Appendix: Born inversion of a central potential and its resolution limit

Premises and notation

A spinless particle of mass m and energy E = ħ²k²/(2m) obeys the nonrelativistic Schrödinger equation in a fixed, real, central potential V(r) that does not depend on the energy. Bold letters are vectors, and the same letters in ordinary type are their lengths. At large r the scattering state behaves as

ψ(𝐫) → exp(i𝐤·𝐫) + f exp(ikr)/r,

and the differential cross section is dσ/dΩ = |f|². The amplitude f is taken to first order in V (the first Born approximation), and the data to be inverted are taken to be values of this first-order amplitude.

The working variable is u(r) = rV(r). It is assumed continuously differentiable for r ≥ 0, with |u|, r|u| and |du/dr| integrable over 0 < r < ∞. Then u is bounded, vanishes at infinity and is square integrable. If u₀ = u(0) is nonzero, V has a Coulomb core u₀/r. The sine integral is Si(z) = ∫₀^z (sin t/t) dt, with Si(∞) = π/2.

Problem 1. The amplitude as a sine transform

Show that the first Born amplitude depends on energy and angle through a single variable, and reduce it to a one-dimensional integral over u.

Solution. With the outgoing Green function, the Schrödinger equation takes the Lippmann–Schwinger form

ψ(𝐫) = exp(i𝐤·𝐫) − (m/(2πħ²)) ∫ [exp(ik|𝐫 − 𝐫′|)/|𝐫 − 𝐫′|] V(r′) ψ(𝐫′) d³r′.   (1)

For r → ∞ the bracket becomes exp(ikr) exp(−i𝐤′·𝐫′)/r, where 𝐤′ = k𝐫/r is the outgoing wave vector. To first order in V, the state under the integral is the incident plane wave. The coefficient of exp(ikr)/r is then

f = −(m/(2πħ²)) ∫ V(r) exp(−i𝐪·𝐫) d³r,   𝐪 = 𝐤′ − 𝐤.   (2)

Both wave vectors have length k and they enclose the scattering angle θ, so that q² = 2k²(1 − cos θ), or

q = 2k sin(θ/2).   (3)

With the polar axis along 𝐪, the integral of exp(−i𝐪·𝐫) over directions is 4π sin(qr)/(qr). Equation (2) becomes

f(q) = −(2m/(ħ²q)) g(q),   g(q) = ∫₀^∞ u(r) sin(qr) dr.   (4)

The amplitude is thus a real function of q. Since |sin(qr)/q| ≤ r and r|u| is integrable, it is finite and continuous for all q ≥ 0.

Problem 2. Inversion from complete data

(a) Given f(q) for all q ≥ 0, find V(r). (b) Verify the result for the screened Coulomb potential u = u₀ exp(−μr), with μ > 0.

Solution. (a) Extend u to the whole line as an odd function: U(x) = u(x) for x > 0 and U(x) = −u(−x) for x < 0. The cosine part of its Fourier integral cancels, leaving

∫ U(x) exp(−iqx) dx = −2i g(q),

where the integral runs over the whole line and g is odd in q. The function U is absolutely integrable and piecewise smooth, so Fourier's inversion theorem applies. At each x ≠ 0, U(x) is the limit for L → ∞ of

(1/(2π)) ∫ (−2i) g(q) exp(iqx) dq over −L < q < L,

and this integral equals (2/π) ∫₀^L g(q) sin(qx) dq. Inserting g = −(ħ²/(2m)) q f from (4) gives the inversion formula

rV(r) = −(ħ²/(πm)) ∫₀^∞ q f(q) sin(qr) dq,   r > 0.   (5)

The integral is understood as the limit of a growing upper bound. At r = 0 it gives zero, the mean of the one-sided limits ±u₀ of U.

A cross section supplies f² and hence |f|; the potentials V and −V have the same Born cross section. If f has no zero in the range covered, continuity fixes f up to one overall sign, which has to be supplied separately.

(b) The imaginary part of ∫₀^∞ exp(−μr + iqr) dr, and its derivative with respect to μ, give

∫₀^∞ exp(−μr) sin(qr) dr = q/(q² + μ²),
∫₀^∞ r exp(−μr) sin(qr) dr = 2μq/(q² + μ²)².   (6)

Hence f = −(2mu₀/ħ²)/(q² + μ²). The integral needed in (5) is half the imaginary part of the integral of q exp(iqr)/(q² + μ²) along the real axis. For r > 0 Jordan's lemma allows the contour to be closed in the upper half plane, where the pole q = iμ has residue exp(−μr)/2. Therefore

∫₀^∞ [q sin(qr)/(q² + μ²)] dq = (π/2) exp(−μr),

and (5) returns u₀ exp(−μr).

Problem 3. What one energy leaves undetermined

Let f be known at one energy for 0 ≤ θ ≤ θₘ. (a) Show that these data do not determine V within the class of potentials admitted above. (b) Find the reconstruction of least square norm and its error.

Solution. (a) By (3), the data cover 0 ≤ q ≤ Q, with

Q = 2k sin(θₘ/2) ≤ 2k.   (7)

The bound Q = 2k is reached when backscattering is included. Now add to u the function

v(r) = C sin(pr) [sin(br)/(br)]⁴,

with b > 0, p > Q + 4b and any real C. It is smooth and falls off as r⁻⁴, so it satisfies the premises, and it is its own odd extension.

The factor sin(br)/(br) is the average of exp(itr) over −b ≤ t ≤ b. Its fourth power therefore contains wave numbers between −4b and 4b, and multiplication by sin(pr) shifts these by ±p. The sine transform of v consequently vanishes outside p − 4b ≤ q ≤ p + 4b, an interval that lies above Q. The potentials V and V + v/r have the same first Born amplitude at every angle covered.

(b) Parseval's theorem for the sine transform reads

∫₀^∞ u² dr = (2/π) ∫₀^∞ g² dq.

The data fix g below Q. Among all square-integrable functions that agree with them, the one of least norm has g = 0 above Q. It is the truncated form of (5),

u_Q(r) = rV_Q(r) = (2/π) ∫₀^Q g(q) sin(qr) dq = −(ħ²/(πm)) ∫₀^Q q f(q) sin(qr) dq.   (8)

The difference u − u_Q has the transform g above Q and zero below it, so that

∫₀^∞ (u − u_Q)² dr = (2/π) ∫_Q^∞ g² dq.   (9)

Problem 4. The resolution kernel

Express u_Q as a convolution of the true function with a kernel, and find the width of that kernel.

Solution. Insert the definition of g into (8). The q range is finite and u is absolutely integrable, so the two integrations may be exchanged. The identity

2 sin(qr) sin(qr′) = cos q(r − r′) − cos q(r + r′)

makes the q integral elementary:

u_Q(r) = ∫₀^∞ [K(r − r′) − K(r + r′)] u(r′) dr′,   K(x) = sin(Qx)/(πx).

In the second term put x = −r′ and use the oddness of U. The two terms then join into one integral over the whole line,

u_Q(r) = ∫ K(r − x) U(x) dx.   (10)

The quantity that is smeared is therefore rV, continued as an odd function, and the kernel is the same at every radius and for every potential.

The kernel has area (2/π) Si(∞) = 1 and peak value K(0) = Q/π. Its first zeros lie at x = ±π/Q. The distance from the peak to the first zero and the ratio of area to peak height thus agree, and they define the resolution length

Δ = π/Q,   with Δ = π/(2k) = λ/4 for θₘ = π.   (11)

Here λ = 2π/k is the de Broglie wavelength. By (7), π/(2k) is the smallest value of Δ at the given energy, and it scales as 1/√E.

The kernel falls to half its peak where sin z/z = 1/2, with z = Qx. The root is z = 1.895, so the full width at half maximum is 1.21 Δ. The first minimum lies at the root z = 4.493 of tan z = z, where K is −0.217 times its peak value. 

Problem 5. A Coulomb core under truncation

For u₀ ≠ 0, find the form of u_Q at distances of order Δ from the origin in the limit of large Q. Find also V_Q(0).

Solution. Integration by parts in (4) gives

q g(q) = u₀ + ε(q),   ε(q) = ∫₀^∞ (du/dr) cos(qr) dr.

Because du/dr is absolutely integrable, ε is bounded, and by the Riemann–Lebesgue lemma it tends to zero as q → ∞. Put r = z/Q and q = Qt in (8):

u_Q(z/Q) = (2/π) ∫₀¹ [u₀ + ε(Qt)] (sin(zt)/t) dt.

At fixed z, dominated convergence removes the term in ε, and

u_Q(z/Q) → (2/π) u₀ Si(z) as Q → ∞.   (12)

The jump of U at the origin is replaced by a continuous rise from zero. The derivative of Si is sin z/z, whose lobes alternate in sign and shrink in area, so Si is largest at z = π, which is r = Δ. There the limit (12) equals 1.179 u₀. This excess of 17.9 percent is the Gibbs overshoot. Raising the energy moves it toward the origin, while its height tends to this nonzero value.

Dividing (8) by r and letting r → 0 gives

V_Q(0) = (2/π) ∫₀^Q q g(q) dq = (2/Δ) [u₀ + ∫₀¹ ε(Qt) dt].   (13)

The reconstructed potential is finite at the origin. For large Q it is asymptotic to 2u₀/Δ, the value of the Coulomb core at r = Δ/2.

Problem 6. The static potential of atomic hydrogen

An electron is scattered by a hydrogen atom. In the static model the proton is a point charge fixed at the origin, the bound electron is frozen in the 1s state, and the projectile moves in the electrostatic field of both, without exchange. Find (a) the potential, (b) the Born amplitude and (c) the first-order scattered wave at the nucleus.

Solution. (a) Let m be the electron mass and e the elementary charge. The Bohr radius and the Hartree energy are

a = 4πε₀ħ²/(me²),   E_h = e²/(4πε₀a) = ħ²/(ma²).

Introduce the scaled variables s = r/a, y = qa, κ = ka and Y = Qa. The 1s density exp(−2r/a)/(πa³) places a fraction 4s² exp(−2s) ds of the bound electron in the shell ds.

By Gauss's law, the shells inside s act as if their charge were at the origin. They hold the fraction

N(s) = 1 − (1 + 2s + 2s²) exp(−2s)

and contribute N/s to V/E_h. Each outer shell contributes its charge fraction divided by its own radius, and together they give ∫ₛ^∞ 4t exp(−2t) dt = (1 + 2s) exp(−2s). The proton contributes −1/s. The sum is −(1 + 1/s) exp(−2s), so that

rV(r) = −E_h a w(s),   w(s) = (1 + s) exp(−2s).   (14)

This function satisfies the premises, with u₀ = −E_h a.

(b) The two integrals (6), taken with μ = 2, give the sine transform of w:

G(y) = y/(y² + 4) + 4y/(y² + 4)² = [1 − F(y)]/y,   F(y) = 16/(y² + 4)².   (15)

By the second integral of (6), F is the average of sin(ys)/(ys) over the 1s density, that is, the form factor of the electron cloud. Since g = −E_h a² G, equation (4) yields

f = (2a/y²) [1 − F(y)] = 2a (y² + 8)/(y² + 4)².   (16)

The term 2a/y² is the Rutherford amplitude of the proton, and the term in F is the screening by the cloud. The amplitude equals a in the forward direction and is positive for all y. In this model f is therefore the positive square root of dσ/dΩ.

(c) Put 𝐫 = 0 in (1), insert the plane wave under the integral and integrate over directions. The first-order wave is

ψ₁(0) = −(2m/(ħ²k)) ∫₀^∞ V(r) exp(ikr) sin(kr) dr
= (1/(iκ)) ∫₀^∞ (1 + 1/s) exp(−2s) [exp(2iκs) − 1] ds.

In the last integral the part with 1/s is a Frullani integral, equal to −ln(1 − iκ), and the other part equals iκ/[2(1 − iκ)]. Hence

ψ₁(0) = [arctan κ + (i/2) ln(1 + κ²)]/κ + (1 + iκ)/[2(1 + κ²)].   (17)

The incident wave has modulus 1, so |ψ₁(0)| is the relative size of the first-order term at the nucleus. It tends to zero as κ → ∞.

Problem 7. Truncated inversion for hydrogen

Apply (8) to the amplitude (16). Find (a) the error at each radius, (b) the depth at the origin and the relative root-mean-square error, and (c) the error that remains if the Rutherford amplitude is supplied above the cutoff.

Solution. (a) Write rV_Q = −E_h a w_Y(s). Equation (8) becomes

w_Y(s) = (2/π) ∫₀^Y [1 − F(y)] (sin(ys)/y) dy.   (18)

By (5), the same integral extended to infinity equals w(s) for s > 0. Subtract the part above Y, and use the fact that the integral of sin(ys)/y from Y to infinity is π/2 − Si(Ys). This gives

w_Y(s) = w(s) − 1 + (2/π) Si(Ys) + ρ(s),   (19)

where ρ(s) = (2/π) ∫_Y^∞ F(y) (sin(ys)/y) dy. Since F < 16/y⁴ and |sin(ys)| ≤ 1,

|ρ(s)| ≤ (2/π) ∫_Y^∞ (16/y⁵) dy = 8/(πY⁴).   (20)

The error has two parts. The term (2/π) Si(Ys) − 1 comes from the point nucleus and has the form found in Problem 5. The term ρ comes from the cloud.

To find the behavior away from the origin, put z = Ys and integrate by parts twice:

π/2 − Si(z) = cos z/z + sin z/z² − 2 ∫_z^∞ (sin t/t³) dt.

Each of the last two terms is at most 1/z² in magnitude. Thus

w_Y(s) − w(s) = −(2/π) [cos(Ys)/(Ys) + η] + ρ(s),   |η| ≤ 2/(Ys)².   (21)

The cosine term in (21), which comes from the point nucleus, is a ripple of period 2Δ in r, with amplitude 2/(πYs). The true w falls exponentially, so the amplitude of this term exceeds it beyond the larger root s₁ of

s(1 + s) exp(−2s) = 2/(πY).   (22)

The left side has a single maximum, at s = 1/√2, and the root s₁ exists when the right side lies below that maximum.

(b) Equation (13) gives V_Q(0) = −(2/π) E_h ∫₀^Y (1 − F) dy. The substitution y = 2 tan φ evaluates the integral of F, with the result

V_Q(0) = −(2/π) E_h [Y − 2Y/(Y² + 4) − arctan(Y/2)].   (23)

Define the relative root-mean-square error D by D² = ∫₀^∞ (w_Y − w)² ds / ∫₀^∞ w² ds. The denominator is 1/4 + 1/8 + 1/32 = 13/32. By (9) the numerator is (2/π) ∫_Y^∞ [(1 − F)²/y²] dy. In this range 1 − F lies between 1 − F(Y) and 1, so

[1 − F(Y)] D₀ ≤ D ≤ D₀,   D₀ = √(64/(13πY)).   (24)

At a fixed angular range Y grows as √E, so D₀ decreases as the inverse fourth root of the energy.

(c) Take as an added premise that the core is a point charge +e, and continue the data above Y by f = 2a/y². This adds 1 − (2/π) Si(Ys) to (18). By (19), the completed reconstruction is w + ρ, and its error obeys the bound (20). By Problem 3, the continuation is information that the data at one energy do not contain.

Problem 8. Electrons of 40 keV on atomic hydrogen

Use the static model at E = 40 keV. (a) Find the cutoff and the resolution length for the full angular range. (b) Find the range of the amplitude. (c) Compare the reconstructed rV with the true one. (d) Compare the full range with data that end at θₘ = 10°.

Solution. (a) The wave number is k = √(2mE)/ħ = 1.025 pm⁻¹. With a = 52.92 pm this gives κ = 54.22, and by (17) the first-order wave at the nucleus has modulus 0.088 relative to the incident wave.

The data end at Q = 2k = 2.049 pm⁻¹, or Y = 108.4. By (11),

Δ = π/(2k) = 1.53 pm = 0.0290 a,

and the full width of the kernel at half maximum is 1.85 pm.

The cutoff (7) follows from the geometry of the two wave vectors. If k is taken from the relativistic relation (ħkc)² = E² + 2Emc², with E the kinetic energy and c the speed of light, it grows by the factor √(1 + E/(2mc²)) = 1.019, and π/(2k) becomes 1.50 pm. The remaining numbers use the nonrelativistic k of the premises.

(b) By (16), the amplitude falls from 52.9 pm at θ = 0 to 0.00900 pm at θ = π. The backward cross section is 2.89 × 10⁻⁸ times the forward one. The form factor falls to 1/2 at y = 2√(√2 − 1), which by (3) is the angle θ = 1.36°. At all larger angles the amplitude exceeds half the Rutherford amplitude.

(c) The bound (20) is |ρ| ≤ 1.8 × 10⁻⁸, below the last digit of the following table. The entries come from (14) and from (19) without ρ; both w and w_Y are values of rV in units of −E_h a.

r/Δ ; r in pm ; true w ; reconstructed w_Y
0 ; 0 ; 1 ; 0
1/2 ; 0.767 ; 0.98552 ; 0.85817
1 ; 1.53 ; 0.97105 ; 1.15003
2 ; 3.07 ; 0.94218 ; 0.84501
3 ; 4.60 ; 0.91349 ; 0.97968
10 ; 15.3 ; 0.72253 ; 0.70231
200 ; 307 ; 0.00006 ; -0.00095

The reconstruction starts from zero and at r = Δ exceeds the true value by 0.179, the Gibbs overshoot of Problem 5. Farther out it oscillates about the true curve. By (23), the Coulomb singularity is replaced by the finite value V_Q(0) = −1.85 keV; the asymptotic form 2u₀/Δ gives −1.88 keV. By (24), the relative root-mean-square error of rV is 12.0 percent.

Equation (22) has the larger root s₁ = 4.09, or r = 216 pm. Beyond this radius the amplitude of the cosine term in (21) exceeds the true w. In the last row of the table w_Y is negative, so V_Q is repulsive at a radius where V is attractive.

A steep rise from zero to the overshoot at r = Δ = 1.53 pm marks the reconstruction from the full angular range, which then oscillates about the true curve with period 2Δ and decreasing amplitude. The figure shows w from (14) and w_Y from (19) without ρ, at E = 40 keV, both for θₘ = π and for data that end at θₘ = 10°. With the narrower range the rise is much slower, and the same excess of 0.179 over w is reached only at r = 17.6 pm.

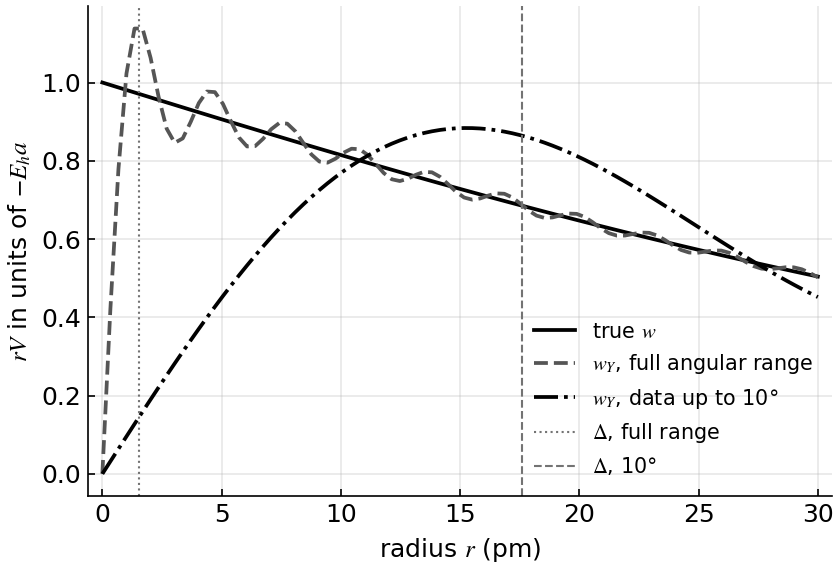

(d) Data that end at 10° reach Y = 9.45 and give Δ = 17.6 pm, which is 11.5 times the value for the full range. If they are completed with the Rutherford amplitude as in Problem 7(c), the error of rV is at most 3.2 × 10⁻⁴ E_h a at every radius.

With the full angular range, the same completion leaves an error of at most 1.8 × 10⁻⁸ E_h a. Without the added premise of a point nucleus, the inversion (8) at 40 keV returns rV convolved with the kernel sin(2kx)/(πx), whose resolution length is π/(2k) = 1.53 pm.